Does the Weibull slope of the reset time scale with the width of the filament?

I am stuck on the last steps of this problem on unipolar reset.

A NiO film of thickness L = 25 nm holds a filament with on resistance R = 50 Ω. From t = 0 a constant reset voltage V = 0.5 V lies across the filament. The lattice constant of NiO is a = 4.171 Å (compiled value, Liu 2019). Model the filament as W identical parallel chains, each made of n cells in series, with these premises:

• A cell is a cube of assumed edge b = 5a and assumed resistance r = 100 Ω, and n is the integer nearest to L/b. No current passes between chains, and the contacts add no resistance.

• Cells are lost independently and permanently, and a lost cell insulates. At the voltage V the loss rate of a cell is λ(t) = (α/τ)(t/τ)^(α−1), with assumed values α = 0.5 and τ = 1000 ns.

• The device is reset as soon as every chain has lost at least one cell.

(a) Find n, W and the diameter of the filament.
(b) Derive the probability F(t) that the device has reset by time t, and the Weibull slope of its low tail.
(c) Find the median reset time and the local Weibull slope across the distribution.
(d) Compare with on resistances of 200, 100 and 25 Ω in the same film.
(e) Find the pulse length that leaves a fraction ε = 1 × 10⁻⁶ of such devices unreset.

My attempt: at early times a cell is lost with probability p ≈ (t/τ)^α, so F ≈ (np)^W and the slope is αW, proportional to the on-state conductance. Can I use a Weibull distribution with this slope for (c) and (e)?

Answer

Your slope αW is right as the limit t → 0, but you cannot use it for (c) or (e). For W > 1 the distribution is curved on a Weibull plot, and near its middle the slope grows logarithmically with W at large W. All numbers below belong to the model with the assumed b, r, α and τ; they are not properties of NiO.

(a) Size of the filament

The cell edge is b = 5 × 4.171 Å = 2.09 nm. Then L/b = 11.99, so n = 12.

One chain has the resistance nr = 1200 Ω. With W chains in parallel the on-state conductance is G = 1/R = W/(nr), which gives

W = nr/R = 1200 Ω / 50 Ω = 24.   (1)

The cross-section is Wb² = 104 nm². A circle of that area has the diameter d = 2b√(W/π) = 11.5 nm.

(b) Distribution and low tail

The survival probability S of one cell obeys dS/dt = −λS with S(0) = 1, so S = exp[−(t/τ)^α]. The loss probability is

p = 1 − exp[−(t/τ)^α],

which reduces to your p ≈ (t/τ)^α when (t/τ)^α ≪ 1.

A chain is intact if all n of its cells survive, which has probability (1 − p)ⁿ. Its first loss decides its fate, so the rate λ is needed just for cells in intact chains. At fixed V each such chain carries V/(nr) = 0.417 mA, however many others have broken. The breaking of one chain therefore shifts no current to the rest, in keeping with the premise of independence.

Reset requires all W chains to be broken. Multiplying their probabilities gives

F = [1 − (1 − p)ⁿ]^W = (1 − e^(−x))^W,   (2)

where

x = n(t/τ)^α = (t/t₀)^α,   t₀ = τ n^(−1/α) = 6.94 ns.

To find the low tail, write 1 − e^(−x) = 2e^(−x/2) sinh(x/2). Since sinh z ≥ z for z ≥ 0, this is at least x e^(−x/2). It is also at most x. Hence

x^W e^(−Wx/2) ≤ F ≤ x^W.

For Wx ≪ 1 the bounds meet, and np ≈ x, so

F ≈ (np)^W ≈ (t/t₀)^(αW).

A Weibull plot shows Y = ln[−ln(1 − F)] against ln t, and I define the local Weibull slope as β = dY/d(ln t). For small F we have Y ≈ ln F, so the slope of the low tail is

β₀ = αW = αnrG = απd²/(4b²).   (3)

At fixed n, r and α it is proportional to the on-state conductance, and at fixed b to the square of the filament diameter. Here

β₀ = αnr/R = 600 Ω / 50 Ω = 12.

(c) Median and local slope

Solving (2) for the time at which a given F is reached yields

x = −ln(1 − F^(1/W)),   t = t₀ x^(1/α).   (4)

For F = 1/2 this gives x = 3.56 and a median reset time of 88.0 ns.

The local slope follows from the chain rule with the three factors

dY/dF = 1/{(1 − F)[−ln(1 − F)]},
dF/dx = WF/(eˣ − 1),
dx/d(ln t) = αx.

Their product is

β = αW · A · B,   (5)

with

A = x/(eˣ − 1),   B = F/{(1 − F)[−ln(1 − F)]}.

Both A and B tend to 1 as t → 0, which recovers (3). For W = 1 we have −ln(1 − F) = x and AB = 1 at all times, so a single chain follows a Weibull distribution of slope α. For W = 24, equations (4) and (5) give:

F = 1 × 10⁻⁶:  x = 0.826,  t = 4.74 ns,  β = 7.72
F = 0.01:  x = 1.75,  t = 21.2 ns,  β = 4.45
F = 0.5:  x = 3.56,  t = 88.0 ns,  β = 1.81
F = 0.99:  x = 7.78,  t = 420 ns,  β = 0.840

Every one of these slopes lies below β₀ = 12.

We can also locate the point where the slope leaves its limiting value. The inequalities F ≤ −ln(1 − F) ≤ F/(1 − F) give 1 ≤ B ≤ 1/(1 − F), so at small F the slope is set by A. The factor A = 1/(1 + x/2 + x²/6 + …) falls steadily with x and reaches 0.9 at x = 0.207. There (2) gives F = 3.4 × 10⁻¹⁸, and B differs from 1 by no more than about this amount. The slope has thus already dropped to 0.9β₀ at a reset probability of 3.4 × 10⁻¹⁸.

(d) Dependence on the on resistance

Take as the reference point in the middle of the distribution the time tₑ at which F = 1 − 1/e, that is Y = 0. There B = e − 1. Define

c = −ln(1 − 1/e) = 0.459,

so that F^(1/W) = e^(−c/W). Then x = −ln(1 − e^(−c/W)) and 1/(eˣ − 1) = e^(c/W) − 1. Equation (5) becomes

βₑ = α(e − 1) W (e^(c/W) − 1) [−ln(1 − e^(−c/W))].   (6)

Equations (1), (3), (4) and (6) give, for the same film:

R = 200 Ω:  W = 6,  β₀ = 3,  βₑ = 1.07,  tₑ = 47.3 ns
R = 100 Ω:  W = 12,  β₀ = 6,  βₑ = 1.32,  tₑ = 74.9 ns
R = 50 Ω:  W = 24,  β₀ = 12,  βₑ = 1.58,  tₑ = 109 ns
R = 25 Ω:  W = 48,  β₀ = 24,  βₑ = 1.84,  tₑ = 151 ns

For W ≫ c we have W(e^(c/W) − 1) ≈ c and 1 − e^(−c/W) ≈ c/W, so

βₑ ≈ α(e − 1) c ln(W/c).

At R = 50 Ω this form gives 1.56, against 1.58 from (6). Doubling the conductance doubles β₀, but at large W it adds just α(e − 1)c ln 2 = 0.273 to βₑ.

The plot below shows the local slope against W on logarithmic axes, at fixed α = 0.5, for the limit t → 0, for F = 1 × 10⁻⁶ and for F = 1 − 1/e. All three slopes equal α for a single chain, but only β₀ grows in proportion to W, while βₑ approaches its logarithmic form. At the marked W = 24 they have already spread to 12, 7.72 and 1.58, respectively.

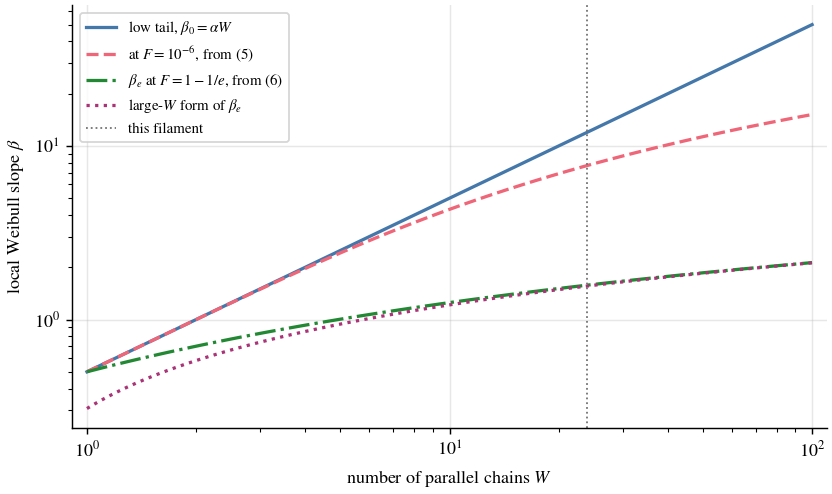

(e) Pulse length

Put F = 1 − ε in (4). For ε ≪ 1 we have 1 − (1 − ε)^(1/W) ≈ ε/W, so x ≈ ln(W/ε) = 17.0. The required pulse length is

t ≈ t₀ [ln(W/ε)]^(1/α) = 6.94 ns × 289 = 2010 ns.

The Weibull distribution that you proposed, with slope αW and the same low tail, is 1 − exp(−x^W). It reaches 1 − ε at x = [ln(1/ε)]^(1/W) = 1.12, which corresponds to a pulse of 8.64 ns. According to (2), that pulse resets a fraction 7.3 × 10⁻⁵ of the devices. To leave no more than ε unreset, the pulse must be longer by a factor of 232, namely 2010 ns.